# The ideal Fermi gas at zero temperature: Fermi energy, degeneracy pressure and bulk modulus

## Statement

**System.** $N$ identical, non-interacting fermions occupy a $d$-dimensional cube of edge $L$ and volume $V=L^d$ with periodic boundary conditions. The one-particle states are plane waves with wave vectors $\mathbf k=(2\pi/L)\,\mathbf j$, where $\mathbf j$ has $d$ integer components. Each wave vector carries $g$ internal states of equal energy; for spin 1/2, $g=2$. The one-particle energy, measured from its value at $\mathbf k=0$, is

$$\varepsilon(k)=Ak^s,\qquad k=|\mathbf k|, \tag{1}$$

with positive constants $A$ and $s$ that do not depend on $V$. Results refer to the thermodynamic limit, $N\to\infty$ and $V\to\infty$ at fixed density $n=N/V>0$, unless a finite box is specified.

**Definitions.** $E$ is the ground-state energy and $u=E/V$ the energy density. The Fermi energy $E_F$ is the upper edge of the occupied one-particle energies in the ground state, and the Fermi wave number $k_F$ is defined by $E_F=\varepsilon(k_F)$. The degeneracy pressure and the bulk modulus are

$$P=-\left(\frac{\partial E}{\partial V}\right)_N,\qquad B=-V\left(\frac{\partial P}{\partial V}\right)_N=n\,\frac{dP}{dn}. \tag{2}$$

For $d=2$ the volume is an area and $P$ is a force per length; for $d=1$ the volume is a length and $P$ is a force. We abbreviate

$$\nu=\frac ds,\qquad \omega_d=\frac{\pi^{d/2}}{\Gamma(d/2+1)}.$$

Here $\omega_d$ is the volume of the unit ball, so that $\omega_1=2$, $\omega_2=\pi$ and $\omega_3=4\pi/3$, and the unit sphere has area $d\,\omega_d$.

**General result.** At $T=0$,

$$k_F=2\pi\left(\frac{n}{g\,\omega_d}\right)^{1/d},\qquad E_F=Ak_F^s, \tag{3}$$

$$\frac EN=\frac{d}{d+s}\,E_F,\qquad P=\frac sd\,\frac EV=\frac{s}{d+s}\,nE_F,\qquad B=\frac sd\,nE_F. \tag{4}$$

The Fermi energy is also the chemical potential at $T=0$.

**Free spin-1/2 particles in three dimensions.** For particles of mass $m$, put $d=3$, $s=2$, $g=2$ and $A=\hbar^2/2m$. Then

$$E_F=\frac{\hbar^2}{2m}(3\pi^2n)^{2/3},\qquad \frac EN=\frac35E_F,\qquad P=\frac25\,nE_F,\qquad B=\frac23\,nE_F. \tag{5}$$

**Special cases.** With $g=2$, equations (3) and (4) give the following values for quadratic and linear dispersion.

| $d$ | $s$ | $k_F$ | $E/(NE_F)$ | $P/(nE_F)$ | $B/(nE_F)$ |
|---|---|---|---|---|---|
| 3 | 2 | $(3\pi^2n)^{1/3}$ | 3/5 | 2/5 | 2/3 |
| 2 | 2 | $(2\pi n)^{1/2}$ | 1/2 | 1/2 | 1 |
| 1 | 2 | $\pi n/2$ | 1/3 | 2/3 | 2 |
| 3 | 1 | $(3\pi^2n)^{1/3}$ | 3/4 | 1/4 | 1/3 |
| 2 | 1 | $(2\pi n)^{1/2}$ | 2/3 | 1/3 | 1/2 |
| 1 | 1 | $\pi n/2$ | 1/2 | 1/2 | 1 |

Both $P$ and $B$ are positive and proportional to $n^{1+s/d}$. Since $B>0$, the gas is mechanically stable at a given external pressure. Since $P>0$, its energy falls with every increase of volume, and it has no equilibrium volume at zero external pressure.

## A free-electron model of aluminium

Take a face-centred cubic lattice with four atoms per cubic cell, and let each atom give three valence electrons to the gas. The cell edge is an assumed parameter of the model, $a$ = 0.4 nm. The electrons have the free-electron mass and interact neither with one another nor with the ions. The density is $n=12/a^3$, and (5) gives the following values, which belong to the model.

| Quantity | Formula | Value |
|---|---|---|
| Electron density | $12/a^3$ | 1.87 × 10²⁹ m⁻³ |
| Fermi wave number | $(3\pi^2n)^{1/3}$ | 17.7 nm⁻¹ |
| Fermi energy | $\hbar^2k_F^2/2m$ | 11.9 eV |
| Energy per electron | $3E_F/5$ | 7.17 eV |
| Degeneracy pressure | $2nE_F/5$ | 144 GPa |
| Bulk modulus | $2nE_F/3$ | 239 GPa |

The bulk modulus of a cubic crystal follows from its elastic constants. A small strain $e$ along each of the three cube axes produces a normal stress $(C_{11}+2C_{12})e$ along each axis and a relative volume change $3e$. The modulus is therefore $B_{\rm cr}=(C_{11}+2C_{12})/3$. The compiled room-temperature values for aluminium (Blaschke), $C_{11}$ = 106.75 GPa and $C_{12}$ = 60.41 GPa, give $B_{\rm cr}$ = 75.9 GPa.

At the assumed cell edge the zero-temperature modulus of the model is 3.15 times this value. By (5) it scales as $n^{5/3}$, hence as $a^{-5}$, so it would equal $B_{\rm cr}$ at a cell edge $a(B/B_{\rm cr})^{1/5}$ = 0.503 nm.

The scaling as $a^{-5}$ is shown in the figure, where the bulk modulus and the degeneracy pressure of the model are plotted against the cell edge, with three electrons per atom throughout. Both fall steeply as the cell grows and keep the ratio $B/P=5/3$. The modulus drops from 239 GPa at the assumed edge of 0.4 nm to the horizontal line of aluminium, $B_{\rm cr}$ = 75.9 GPa, at 0.503 nm.

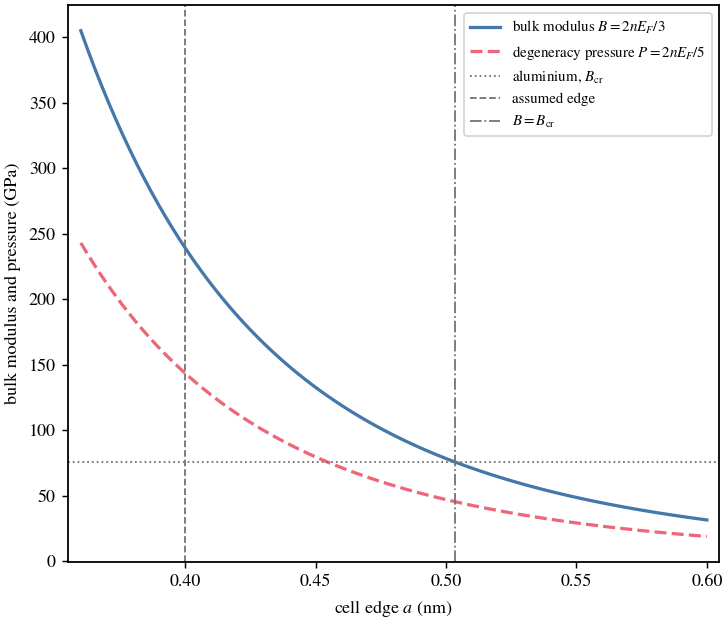

## First derivation: filling the levels and scaling the box

This route works with the ground state of a fixed number of particles in a finite box. The energy comes from counting levels, and the pressure from the way each level moves when the box is resized.

### The ground state

For non-interacting fermions the Slater determinants of one-particle states form a basis of energy eigenstates. Each determinant contains $N$ different one-particle states, and its energy is the sum of their energies. Number the one-particle states, internal states included, so that $\varepsilon_1\le\varepsilon_2\le\dots$. In any choice of $N$ different states, the $r$-th lowest has an energy of at least $\varepsilon_r$. The lowest total energy is therefore

$$E=\sum_{r=1}^{N}\varepsilon_r. \tag{6}$$

If the highest occupied level is degenerate and partly filled, the choice of states within it leaves this sum unchanged.

### Counting the levels

Let $G(\varepsilon)$ be the number of one-particle states with energy at most $\varepsilon$. By (1) it is $g$ times the number of allowed wave vectors in the ball of radius $\kappa=(\varepsilon/A)^{1/s}$.

Centre a cube of edge $2\pi/L$ on each allowed wave vector. These cubes fill $\mathbf k$-space, each has volume $(2\pi)^d/V$, and no point of a cube is farther from its centre than $\delta=\pi\sqrt d/L$. The cubes whose centres have $k\le\kappa$ thus lie inside the ball of radius $\kappa+\delta$. They also cover the ball of radius $\kappa-\delta$, because each point of that ball is within $\delta$ of the centre of its own cube, and that centre then has $k\le\kappa$. Comparing volumes gives

$$\frac{g\,\omega_d}{(2\pi)^d}(\kappa-\delta)^d\le\frac{G(\varepsilon)}{V}\le\frac{g\,\omega_d}{(2\pi)^d}(\kappa+\delta)^d, \tag{7}$$

where the left side is replaced by zero if $\kappa<\delta$. As $L\to\infty$, $\delta$ tends to zero and the two bounds close on each other, uniformly on any bounded range of energies. Hence

$$\frac{G(\varepsilon)}{V}\to C\varepsilon^{\nu},\qquad C=\frac{g\,\omega_d}{(2\pi)^dA^{\nu}}. \tag{8}$$

### The Fermi energy

Let $\varepsilon_*$ be the positive solution of $C\varepsilon_*^{\nu}=n$, and take any $\eta$ with $0<\eta<\varepsilon_*$. By (8), every sufficiently large box has $G(\varepsilon_*-\eta)<N$ and $G(\varepsilon_*+\eta)\ge N+1$. Both $\varepsilon_N$ and $\varepsilon_{N+1}$ then lie within $\eta$ of $\varepsilon_*$. Since $\eta$ is arbitrary, the highest occupied energy $\varepsilon_N$ tends to $\varepsilon_*$, which is therefore the Fermi energy:

$$n=CE_F^{\nu}=\frac{g\,\omega_d}{(2\pi)^d}\,k_F^d. \tag{9}$$

Solving for $k_F$ gives (3). By (6), adding one particle at fixed volume raises the ground-state energy by $\varepsilon_{N+1}$. This has the same limit, so $E_F$ is the chemical potential at $T=0$.

### The energy

With the unit step function $\theta$, each occupied energy can be written as

$$\varepsilon_r=\varepsilon_N-\int_0^{\varepsilon_N}\theta(\varepsilon-\varepsilon_r)\,d\varepsilon .$$

For $\varepsilon<\varepsilon_N$ every state of energy at most $\varepsilon$ is occupied, so the step functions of the occupied states add up to $G(\varepsilon)$. Summing over $r$ gives

$$E=N\varepsilon_N-\int_0^{\varepsilon_N}G(\varepsilon)\,d\varepsilon . \tag{10}$$

Divide by $V$ and take the thermodynamic limit. The uniform convergence in (8) allows the limit to be taken under the integral, and with (9),

$$u=nE_F-\frac{CE_F^{\nu+1}}{\nu+1}=\frac{\nu}{\nu+1}\,nE_F=\frac{d}{d+s}\,nE_F. \tag{11}$$

Division by $n$ gives the first relation in (4).

### Pressure and bulk modulus

Return to the finite box. The state $r$ has a fixed integer vector $\mathbf j_r$, and with $L=V^{1/d}$ its energy is

$$\varepsilon_r=A\,(2\pi|\mathbf j_r|)^s\,V^{-s/d}.$$

A change of volume multiplies all levels by the same factor. Their order is preserved, and the same $N$ states remain the lowest. Thus $E=W_NV^{-s/d}$, with a coefficient $W_N$ that does not depend on $V$. The definitions (2) now give

$$P=\frac sd\,W_NV^{-s/d-1}=\frac sd\,\frac EV,\qquad B=\left(1+\frac sd\right)P. \tag{12}$$

These two relations hold for every $N$ and every $L$. Inserting the limit (11),

$$P=\frac sd\cdot\frac{d}{d+s}\,nE_F=\frac{s}{d+s}\,nE_F,\qquad B=\frac{d+s}{d}\cdot\frac{s}{d+s}\,nE_F=\frac sd\,nE_F,$$

which completes (4).

### Three dimensions, spin 1/2

For $d=3$ and $g=2$, equation (9) reads $n=2\,(4\pi/3)\,k_F^3/(2\pi)^3=k_F^3/3\pi^2$. With $\varepsilon=\hbar^2k^2/2m$, equations (11) and (12) become

$$E=\frac{3\hbar^2}{10m}\,N\left(\frac{3\pi^2N}{V}\right)^{2/3},\qquad P=\frac{(3\pi^2)^{2/3}\hbar^2}{5m}\,n^{5/3},\qquad B=\frac53P.$$

These are the relations (5), written in terms of the density.

## Second derivation: the grand ensemble and its cold limit

This route starts from an open system at temperature $T>0$ and chemical potential $\mu$. It finds the equation of state from a series valid for the dilute gas, continues it analytically to all densities, and then lets $T\to0$. It uses none of the equations (6) to (12).

### The grand partition function

Put $\beta=1/k_BT$ and let $z=e^{\beta\mu}$ be the fugacity. In the grand ensemble the occupation numbers of different one-particle states are summed independently, each over the values 0 and 1. The partition function factorises:

$$\Xi=\prod_{\mathbf k}\left(1+ze^{-\beta\varepsilon(k)}\right)^{g}.$$

Each factor gives its state the mean occupation $1/(e^{\beta(\varepsilon-\mu)}+1)$.

The quantity $V^{-1}\ln\Xi$ is a Riemann sum over $\mathbf k$ with cell volume $(2\pi)^d/V$. Its summand is continuous, decreases with $k$, and is bounded by a multiple of the integrable function $e^{-\beta Ak^s}$. As $V\to\infty$ the sum therefore tends to

$$\phi(\beta,z)=g\int\frac{d^dk}{(2\pi)^d}\,\ln\left(1+ze^{-\beta\varepsilon(k)}\right). \tag{13}$$

The sums for the mean particle number and the mean energy tend in the same way to derivatives of this integral. For a homogeneous system the grand potential $-k_BT\ln\Xi$ equals $-PV$ in the thermodynamic limit, so that

$$P=\frac{\phi}{\beta},\qquad n=z\left(\frac{\partial\phi}{\partial z}\right)_\beta,\qquad u=-\left(\frac{\partial\phi}{\partial\beta}\right)_z. \tag{14}$$

In this derivation $P$, $n$ and $u$ denote thermal values until the limit $T\to0$ is taken.

### The fugacity series

For $|z|<1$ expand the logarithm in (13). The term of order $l$ contains $e^{-l\beta\varepsilon}$, the Boltzmann factor of one particle at inverse temperature $l\beta$. Hence

$$\phi=\sum_{l=1}^{\infty}\frac{(-1)^{l+1}z^l}{l}\,q(l\beta),\qquad q(\beta)=g\int\frac{d^dk}{(2\pi)^d}\,e^{-\beta Ak^s},$$

where $q$ is the one-particle partition function per volume. Integration term by term is allowed because $q(l\beta)\le q(\beta)$, which makes the series absolutely convergent.

In polar coordinates the substitution $x=\beta Ak^s$ turns $k^{d-1}dk$ into $x^{\nu-1}dx/[s(\beta A)^{\nu}]$. The radial integral is then Euler's integral for $\Gamma(\nu)$, and with $\nu\,\Gamma(\nu)=\Gamma(\nu+1)$,

$$q(\beta)=K\beta^{-\nu},\qquad K=\frac{g\,\omega_d\,\Gamma(\nu+1)}{(2\pi)^dA^{\nu}}. \tag{15}$$

Since $q(l\beta)=l^{-\nu}q(\beta)$, the series becomes

$$\phi=K\beta^{-\nu}\sum_{l=1}^{\infty}\frac{(-1)^{l+1}z^l}{l^{\nu+1}},\qquad |z|<1. \tag{16}$$

### Continuation to all fugacities

At positive $\mu$ the fugacity exceeds 1, which is outside the range of (16). To reach it, define for $p>0$ the Fermi–Dirac function

$$f_p(z)=\frac1{\Gamma(p)}\int_0^\infty x^{p-1}\,\frac{ze^{-x}}{1+ze^{-x}}\,dx. \tag{17}$$

For $|z|<1$ the fraction is the geometric series $\sum_{l\ge1}(-1)^{l+1}z^le^{-lx}$. Each term integrates with $\int_0^\infty x^{p-1}e^{-lx}dx=\Gamma(p)/l^p$, so

$$f_p(z)=\sum_{l=1}^\infty\frac{(-1)^{l+1}z^l}{l^p},\qquad |z|<1.$$

Comparison with (16), and differentiation of this series, give within the unit disc

$$\phi=K\beta^{-\nu}f_{\nu+1}(z),\qquad z\,\frac{df_{p+1}}{dz}=f_p(z). \tag{18}$$

Now cut the complex $z$-plane along the real half-line $z\le-1$. In the cut plane, $1+zt$ is neither zero nor a negative real number for $0<t\le1$. The integrands of (13), with the principal logarithm, and of (17) are therefore analytic in $z$ there. Both integrals converge uniformly on compact subsets, so they are analytic as well. The cut plane is connected and contains the unit disc. By the identity theorem, the relations (18) hold throughout it, and in particular for every $z>0$.

### The equation of state

Inserting (18) into (14) gives

$$P=K\beta^{-\nu-1}f_{\nu+1}(z),\qquad n=K\beta^{-\nu}f_\nu(z),\qquad u=\nu P. \tag{19}$$

The last relation follows because $\phi$ is proportional to $\beta^{-\nu}$ at fixed $z$. It states that $P=(s/d)\,u$ at every temperature and density.

### The limit of zero temperature

Substitute $x=\beta y$ in (17):

$$\beta^{-p}f_p(e^{\beta\mu})=\frac1{\Gamma(p)}\int_0^\infty\frac{y^{p-1}\,dy}{e^{\beta(y-\mu)}+1}.$$

Hold $\mu>0$ fixed and let $\beta\to\infty$. The integrand tends to $y^{p-1}$ for $y<\mu$ and to zero for $y>\mu$. For all $\beta$ above some fixed $\beta_0>0$, it is bounded by $y^{p-1}$ below $\mu$ and by $y^{p-1}e^{-\beta_0(y-\mu)}$ above $\mu$. This bound is integrable, so the dominated convergence theorem gives the limit $\mu^p/\Gamma(p+1)$. Taking $p=\nu$ and $p=\nu+1$ in (19), the density and pressure at $T=0$ are

$$n=\frac{K\mu^{\nu}}{\Gamma(\nu+1)},\qquad P=\frac{K\mu^{\nu+1}}{\Gamma(\nu+2)}. \tag{20}$$

The statement concerns a gas cooled at fixed density. Let $\mu_*$ be the value of $\mu$ for which (20) gives that density, and take $0<\eta<\mu_*$. At every temperature the density increases with $\mu$. At sufficiently low temperature it is below the prescribed value at $\mu_*-\eta$ and above it at $\mu_*+\eta$. The chemical potential of the gas lies between these two values, and so tends to $\mu_*$. The pressure also increases with $\mu$ and is enclosed in the same way, so it tends to the value (20) at $\mu_*$.

In this limit the mean occupation $1/(e^{\beta(\varepsilon-\mu)}+1)$ tends to 1 for $\varepsilon<\mu_*$ and to 0 for $\varepsilon>\mu_*$. Thus $\mu_*$ is the upper edge of the occupied energies, $\mu_*=E_F$. With $K$ from (15), the first equation in (20) reads

$$n=\frac{g\,\omega_d}{(2\pi)^d}\left(\frac{E_F}{A}\right)^{d/s},$$

which is (3).

### Pressure, energy and bulk modulus

Divide the two equations (20), using $\Gamma(\nu+2)=(\nu+1)\Gamma(\nu+1)$, and then apply $u=\nu P$:

$$P=\frac{nE_F}{\nu+1}=\frac{s}{d+s}\,nE_F,\qquad \frac EN=\frac un=\frac{d}{d+s}\,E_F.$$

Equations (20) give the zero-temperature equation of state with $\mu$ as parameter. Their derivatives are $dP/d\mu=n$ and $dn/d\mu=\nu n/\mu$, so at $\mu=E_F$,

$$B=n\,\frac{dP/d\mu}{dn/d\mu}=\frac{nE_F}{\nu}=\frac sd\,nE_F.$$

It remains to show that this pressure is the one defined in (2). For $E=Vu(N/V)$ that definition gives $n\,du/dn-u$. Here $u$ is proportional to $n^{1+1/\nu}$, so $n\,du/dn-u=u/\nu$, which is the pressure in (19). This completes the second proof of (4).

### Three dimensions, spin 1/2

For $\varepsilon=\hbar^2k^2/2m$ the one-particle integral is a product of three Gaussian integrals:

$$q(\beta)=2\left(\int_{-\infty}^{\infty}\frac{dk_x}{2\pi}\,e^{-\beta\hbar^2k_x^2/2m}\right)^3=2\left(\frac{m}{2\pi\hbar^2\beta}\right)^{3/2}.$$

Thus $\nu=3/2$ and $K=2(m/2\pi\hbar^2)^{3/2}$. With $\Gamma(5/2)=3\sqrt\pi/4$, equation (20) gives

$$n=\frac{8}{3\sqrt\pi}\left(\frac{mE_F}{2\pi\hbar^2}\right)^{3/2}=\frac1{3\pi^2}\left(\frac{2mE_F}{\hbar^2}\right)^{3/2}.$$

This is the Fermi energy of (5). The three coefficients in (5) are $\nu/(\nu+1)=3/5$, $1/(\nu+1)=2/5$ and $1/\nu=2/3$.

## What each route assumes

### Shared premises

1. **Fermi statistics.** Each one-particle state holds 0 or 1 particle. The first route uses this in choosing $N$ different states in (6), the second in the two terms of each factor of $\Xi$.
2. **No interaction and no external potential.** The total energy is a sum of plane-wave energies. This makes (6) the ground-state energy and makes $\Xi$ a product.
3. **One power-law band.** The dispersion is (1) at all wave numbers, with $g$ internal states of equal energy and with $A$, $s$ and $g$ independent of the volume.
4. **A periodic box and the thermodynamic limit.** The spacing $2\pi/L$ of the wave vectors fixes the factor $(2\pi)^{-d}$ in both (8) and (13).

### Premises of the first route

The particle number is fixed and the system is in its ground state from the outset. No temperature, reservoir or statistical ensemble enters. The pressure is mechanical: it is the work done per unit decrease of volume when the cube is resized and the system stays in its ground state. The passage to the large system rests on the geometric bounds (7).

Because the derivatives with respect to $V$ are taken before that passage, the relations (12) are established for any finite number of particles. The expressions in terms of $n$ and $E_F$ use the limit in addition.

### Premises of the second route

The gas is in equilibrium with a reservoir of energy and particles and is described by the grand canonical distribution. The pressure is thermodynamic: it is identified with minus the grand potential per volume. No ground state is constructed and no level is differentiated with respect to volume. The step in the occupation numbers comes out as a result.

The passage to the degenerate gas rests on the identity theorem and on dominated convergence, whose conditions were checked above for all $\nu>0$. Because the volume is made infinite first, this route says nothing about a finite box. It establishes the equation of state (19) at every positive temperature.

| | First route | Second route |
|---|---|---|
| Variables held fixed | $N$, $V$ | $T$, $\mu$, $V$ |
| Starting quantity | ground-state energy | grand partition function |
| Source of $E_F$ | highest occupied level | limit of $\mu$ |
| Source of $P=(s/d)u$ | levels scale as $V^{-s/d}$ | $\phi$ scales as $\beta^{-d/s}$ |
| Order of limits | $T=0$, then $V\to\infty$ | $V\to\infty$, then $T\to0$ |

Both routes end in (3) and (4). For this gas the Fermi energy, the energy per particle and the zero-temperature equation of state are therefore the same for the two ensembles with their two orders of limits.

### The role of the power law

The counting in the first route extends to any isotropic dispersion $\varepsilon(k)$ that is continuously differentiable and increases strictly and without bound from $\varepsilon(0)=0$. In (7), $\kappa$ is then the inverse function of $\varepsilon(k)$, and $k_F$ keeps the value given in (3). Write $\rho(\varepsilon)$ for the limit of $G(\varepsilon)/V$, so that $\rho(E_F)=n$. Equation (10) gives

$$u=nE_F-\int_0^{E_F}\rho(\varepsilon)\,d\varepsilon,\qquad \frac{du}{dn}=E_F.$$

Applying (2) to $E=Vu(N/V)$, and using $dk_F/dn=k_F/(nd)$,

$$P=nE_F-u,\qquad B=n^2\,\frac{dE_F}{dn}=\frac nd\,k_F\,\varepsilon'(k_F). \tag{21}$$

For the power law, $k\varepsilon'(k)=s\,\varepsilon(k)$, and (21) returns $B=(s/d)\,nE_F$. Conversely, if that relation holds at every density with a constant $s$, then (21) requires $k\varepsilon'(k)=s\,\varepsilon(k)$ at every $k>0$, whose solution is $\varepsilon=Ak^s$. Within this class of dispersions, the power law (1) is thus necessary and sufficient for (4) to hold at all densities.